## Limits and scaling of the pile-up law for a film grain

A grain of a metal film slips on one plane. A source at the centre of the slip path, of length $d$, sends edge dislocations of opposite sign towards the two grain boundaries, where the leading ones are held. The applied shear stress $\tau$ at which slip passes a boundary follows from these premises:

- The dislocations are straight and parallel, with Burgers vector $b$, in an infinite isotropic elastic body of shear modulus $m$ and Poisson ratio $\nu$.
- Both ends of the path are grain boundaries, not film surfaces. The film enters through the length $d$ alone.
- A friction stress $\tau_0$ opposes glide, so the driving stress is $\tau_e=\tau-\tau_0$.
- The source needs no stress of its own and emits until its arms are full.
- The tip stress is the force per length on the held dislocation, divided by $b$. Slip passes when it reaches $t_c$.
- Each arm is treated as a single-ended pile-up of length $L=d/2$, without interaction between the arms.

### The law

Two parallel edge dislocations of equal sign, a distance $x$ apart on the plane, repel with the stress $A/x$, where
$$A=\frac{mb}{2\pi(1-\nu)} .$$
Let $x$ be the distance from the boundary and $\rho(x)$ the number of dislocations per length. Equilibrium requires
$$A\;\mathrm{P}\!\!\int_0^L\frac{\rho(x')}{x-x'}\,dx'=\tau_e,\qquad \rho(x)=\frac{\tau_e}{\pi A}\sqrt{\frac{L-x}{x}} .$$
Integration gives the number in the arm, $n=\frac12\tau_eL/A$. Forces between members of the arm cancel in the sum, and every free member is in balance, so the held dislocation carries the whole applied force. The tip stress is therefore $n\tau_e=\frac12\tau_e^2L/A$. With $L=d/2$ and tip stress $t_c$,
$$\boxed{\;\tau=\tau_0+\sqrt{\frac{4At_c}{d}}=\tau_0+\left[\frac{2t_c\,mb}{\pi(1-\nu)\,d}\right]^{1/2}\;}$$
This is the Hall–Petch form $\tau_0+k\,d^{-1/2}$ with $k=\sqrt{4At_c}$.

### Dimensional analysis

The driving stress depends on $A$ (stress times length), $t_c$ (stress) and $d$ (length). Two independent dimensions leave two groups:
$$\frac{\tau_e}{t_c}=f\!\left(\frac{t_cd}{A}\right).$$
Dimensions do not fix $f$. The equilibrium equation is linear in $\rho$, which makes $n$ proportional to $\tau_ed/A$. The tip stress $n\tau_e$ is then proportional to $\tau_e^2d/A$, and $f$ must be an inverse square root. The exponent $-1/2$ thus comes from two factors of stress: one fills the arm, the other pushes on it.

Two lengths organise the regimes:
$$d_0=\frac{4At_c}{\tau_0^2},\qquad d_1=4\,\frac{A}{t_c},\qquad \frac{d_0}{d_1}=\left(\frac{t_c}{\tau_0}\right)^2 .$$
At $d_0$ the driving stress equals the friction stress. At $d_1$ the continuum number $n_0=t_c/\tau_e=\sqrt{d/d_1}$ equals one. A window $d_1<d<d_0$ exists if $t_c>\tau_0$.

### Long and short slip paths: the friction crossover

In scaled form $\tau/\tau_0=1+\sqrt{d_0/d}$. The local exponent is
$$s=-\frac{d\ln\tau}{d\ln d}=\frac{1}{2\left(1+\sqrt{d/d_0}\right)} .$$
Its limits, with leading corrections, are
$$s\simeq\tfrac12\left(1-\sqrt{d/d_0}\right)\ (d\ll d_0),\qquad s\simeq\tfrac12\sqrt{d_0/d}\left(1-\sqrt{d_0/d}\right)\ (d\gg d_0).$$
At $d=d_0$ the exponent is $1/4$. The corrections go as the square root of the length ratio, so the crossover is wide.

The same $s$ measures the other sensitivities. The logarithmic derivative of $\tau$ is $s$ with respect to $m$, $b$ or $t_c$, and $\tau_0/\tau$ with respect to $\tau_0$.

### Few dislocations: the discrete arm

Place the held dislocation at $x=0$ and the $n-1$ free ones at $x_j=Az_j/(2\tau_e)$. Their balance is
$$\frac1{z_j}+\sum_{k\ne j}\frac1{z_j-z_k}=\frac12 .$$
For $p(z)=\prod_k(z-z_k)$ the sum equals $p''/(2p')$ at $z_j$. Hence $zp''+(2-z)p'$ vanishes at every zero of $p$. It has the degree of $p$, and comparison of the leading coefficients gives
$$zp''+(2-z)p'+(n-1)p=0 .$$
The solution is the associated Laguerre polynomial $L^{(1)}_{n-1}(z)$. Let $Z_n$ be its largest zero, with $Z_1=0$ for the held dislocation alone. An arm of $n$ fits between source and boundary if $\tau_e\ge AZ_n/d$, and it forces the boundary if $\tau_e\ge t_c/n$. Transmission therefore starts at
$$\tau_e=\min_n\,\max\!\left(\frac{AZ_n}{d},\,\frac{t_c}{n}\right).$$

**Short paths.** Since $Z_2=2$, a second dislocation lowers the threshold if $AZ_2/d<t_c$, that is, for $d>d_1/2$. For $d\le d_1/2$ a single dislocation does the work and
$$\tau=\tau_0+t_c ,$$
independent of $d$, $m$, $b$ and $\nu$. At $d=d_1/2$ the continuum law would give a driving stress of $\sqrt2\,t_c$.

**Long paths.** The function $u=z\,e^{-z/2}p$ obeys $u''=(1/4-n/z)\,u$. Near the turning point $z=4n$ the bracket is $(z-4n)/(16n)$ to first order, so the decaying solution is an Airy function. With $-a_1$ the first zero of $\mathrm{Ai}$, where $a_1=$ 2.338,
$$Z_n\simeq4n-a_1(16n)^{1/3}.$$
When the arm is full at the moment of transmission, $\tau_e=t_c/n=AZ_n/d$, which means $n_0^2=nZ_n/4$. Solving for $n$ to first order gives
$$\tau_e\simeq\sqrt{\frac{4At_c}{d}}\left[1-2^{-5/3}a_1\left(\frac{d_1}{d}\right)^{1/3}\right].$$
Discreteness lowers the threshold, because the outermost member of a discrete arm lies closer to the boundary than the continuum edge and more members fit. The cube root makes this correction decay slowly. It equals one tenth at
$$d_{10}=d_1\left(10\cdot2^{-5/3}a_1\right)^3 .$$

### What the separation of the arms leaves out

The arms have opposite signs and attract each other. For the coupled continuum, measure $x$ from the source and put $a=d/2$. The equilibrium density on the right side is
$$\rho(x)=\frac{\tau_e}{\pi A}\frac{x}{\sqrt{a^2-x^2}},\qquad n=\frac{\tau_ea}{\pi A},$$
with the mirror density of opposite sign on the left. The tip stress is the applied part minus the pull of the other arm. With $x=a\sin\alpha$ and $x'=a\sin\beta$ it is
$$n\tau_e-A\!\int_0^a\!\!\int_0^a\!\frac{\rho(x)\rho(x')}{x+x'}\,dx\,dx'=\frac{\tau_e^2a}{\pi A}\left(1-\frac{J}{\pi}\right),$$
$$J=\int_0^{\pi/2}\!\!\int_0^{\pi/2}\frac{\sin\alpha\,\sin\beta}{\sin\alpha+\sin\beta}\,d\alpha\,d\beta .$$
The inner integral follows from
$$\int_0^{\pi/2}\frac{d\alpha}{\sin\alpha+\sin\beta}=\frac{\ln\cot(\beta/2)}{\cos\beta},$$
and the outer one then gives $J=\pi-\pi^2/4$. The tip stress is $\frac18\tau_e^2d/A$, half the value for separate arms. Coupling thus replaces $A$ by twice its value in the continuum law: $k$ grows by $\sqrt2$, while $d_0$ doubles. The exponent stays the same, as the dimensional argument requires.

### Limits in the remaining parameters

**Tip stress $t_c$.** The friction crossover lies at $\frac14\tau_0^2d/A$, and $n_0=1$ lies at $4(A/d)$. Far above the first value $\tau\simeq\sqrt{4At_c/d}$, with relative correction $\tau_0/\tau_e$. For $t_c\le2(A/d)$ the discrete result is linear, $\tau=\tau_0+t_c$.

**Modulus and Burgers vector.** They enter through the product $mb$. For small $mb$ the arm holds many dislocations and $\tau\to\tau_0$, with a correction proportional to $\sqrt{mb}$. For large $mb$ the arm empties, and the threshold saturates at $\tau_0+t_c$.

**Friction stress $\tau_0$.** For $\tau_0\ll\tau_e$ the threshold is $\tau_e(1+\tau_0/\tau_e)$; for $\tau_0\gg\tau_e$ it is $\tau_0(1+\tau_e/\tau_0)$. The crossover is $\tau_0=\tau_e$. The number $n_0$ does not depend on $\tau_0$.

**Poisson ratio $\nu$.** At fixed $m$, $\tau_e$ is proportional to $(1-\nu)^{-1/2}$. Relative to $\nu=0$ it behaves as $1+\nu/2$ for small $\nu$ and as $\sqrt2\,[1-(1/2-\nu)]$ near $\nu=1/2$. These two lines meet at $\nu=$ 0.320. Between $\nu=0$ and $\nu=1/2$ the driving stress rises by $\sqrt2$.

### Numbers for a gold film

Take an annealed Au film with grains of 2 µm and set $d$ equal to the grain size. The room-temperature elastic constants compiled by D. N. Blaschke are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa. The isotropic modulus is taken as the mean of the Voigt and Reuss averages,
$$m=\frac12\left[\frac{C_{11}-C_{12}+3C_{44}}{5}+\frac{5C_{44}(C_{11}-C_{12})}{4C_{44}+3(C_{11}-C_{12})}\right],$$
and with the bulk modulus $K=(C_{11}+2C_{12})/3$,
$$\nu=\frac{K-2(m/3)}{2(K+m/3)} .$$
This gives $m=$ 27.6 GPa and $\nu=$ 0.424. The model further uses an assumed Burgers vector $b=$ 0.3 nm, an assumed friction stress $\tau_0=$ 20 MPa and an assumed tip stress $t_c=$ 600 MPa. The stresses and lengths below are results of this model. They rest on

- $A=$ 2.29 N/m,
- $k=$ 74.1 MPa µm$^{1/2}$,
- $n_0=$ 11.4.

| Version of the model | $\tau_e$ (MPa) | $\tau$ (MPa) |
|---|---|---|
| Continuum, separate arms (boxed law) | 52.4 | 72.4 |
| Leading discreteness correction, separate arms | 44.8 | 64.8 |
| Discrete minimum, separate arms | 46.2 | 66.2 |
| Continuum, coupled arms | 74.1 | 94.1 |

The discrete minimum is reached with 13 dislocations in each arm. The two corrections have opposite signs. They were derived separately, and the table does not combine them.

For the boxed law the crossovers, with the other parameters held at their values above, are:

| Parameter | Value used | $\tau_e=\tau_0$ at | $n_0=1$ at |
|---|---|---|---|
| $d$ (µm) | 2 | 13.7 | 0.0153 |
| $t_c$ (MPa) | 600 | 87.4 | 4.58 |
| $mb$ (N/m) | 8.28 | 1.21 | 1090 |

The grain size lies inside the window $d_1<d<d_0$. The local exponent there is $s=$ 0.362, below $1/2$ because of friction. A power law fitted to $\tau$ near this grain size would return $s$, whereas the same fit to $\tau-\tau_0$ returns $1/2$.

The threshold stress $\tau$ of the boxed law is plotted against $d$, with $\tau_0=$ 20 MPa and without friction, while $t_c=$ 600 MPa and the gold values of $m$, $\nu$ and $b$ are held fixed. Friction bends the curve gradually away from the straight line of slope $-1/2$, and beyond $d_0$ it flattens towards $\tau_0$. Below $d_1$ the boxed law rises above $\tau_0+t_c$, the single-dislocation value that the threshold of the discrete arm never exceeds.

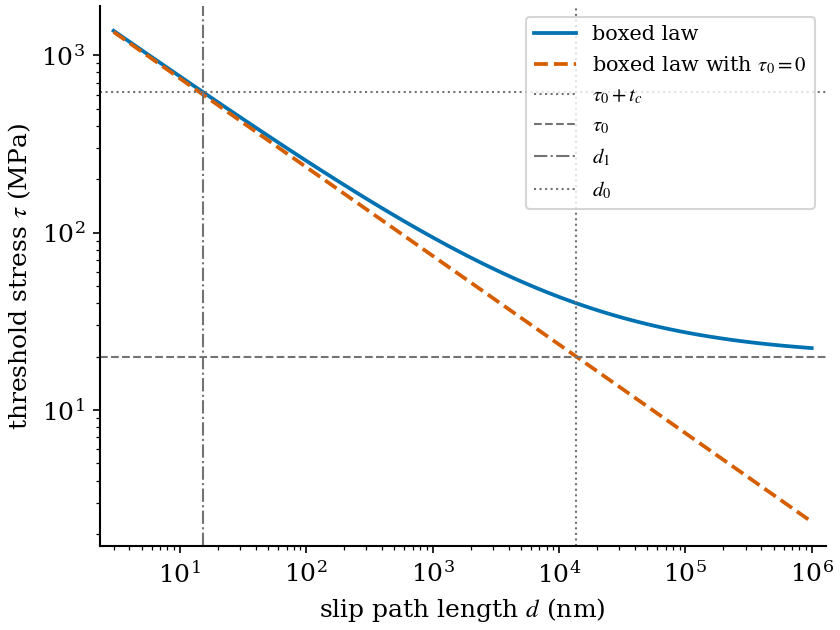

The length at which the leading discreteness correction falls to one tenth is $d_{10}=$ 6.10 µm, larger than the grain size. The single-dislocation plateau begins below $d_1/2=$ 7.63 nm, where the model threshold is $\tau_0+t_c=$ 620 MPa.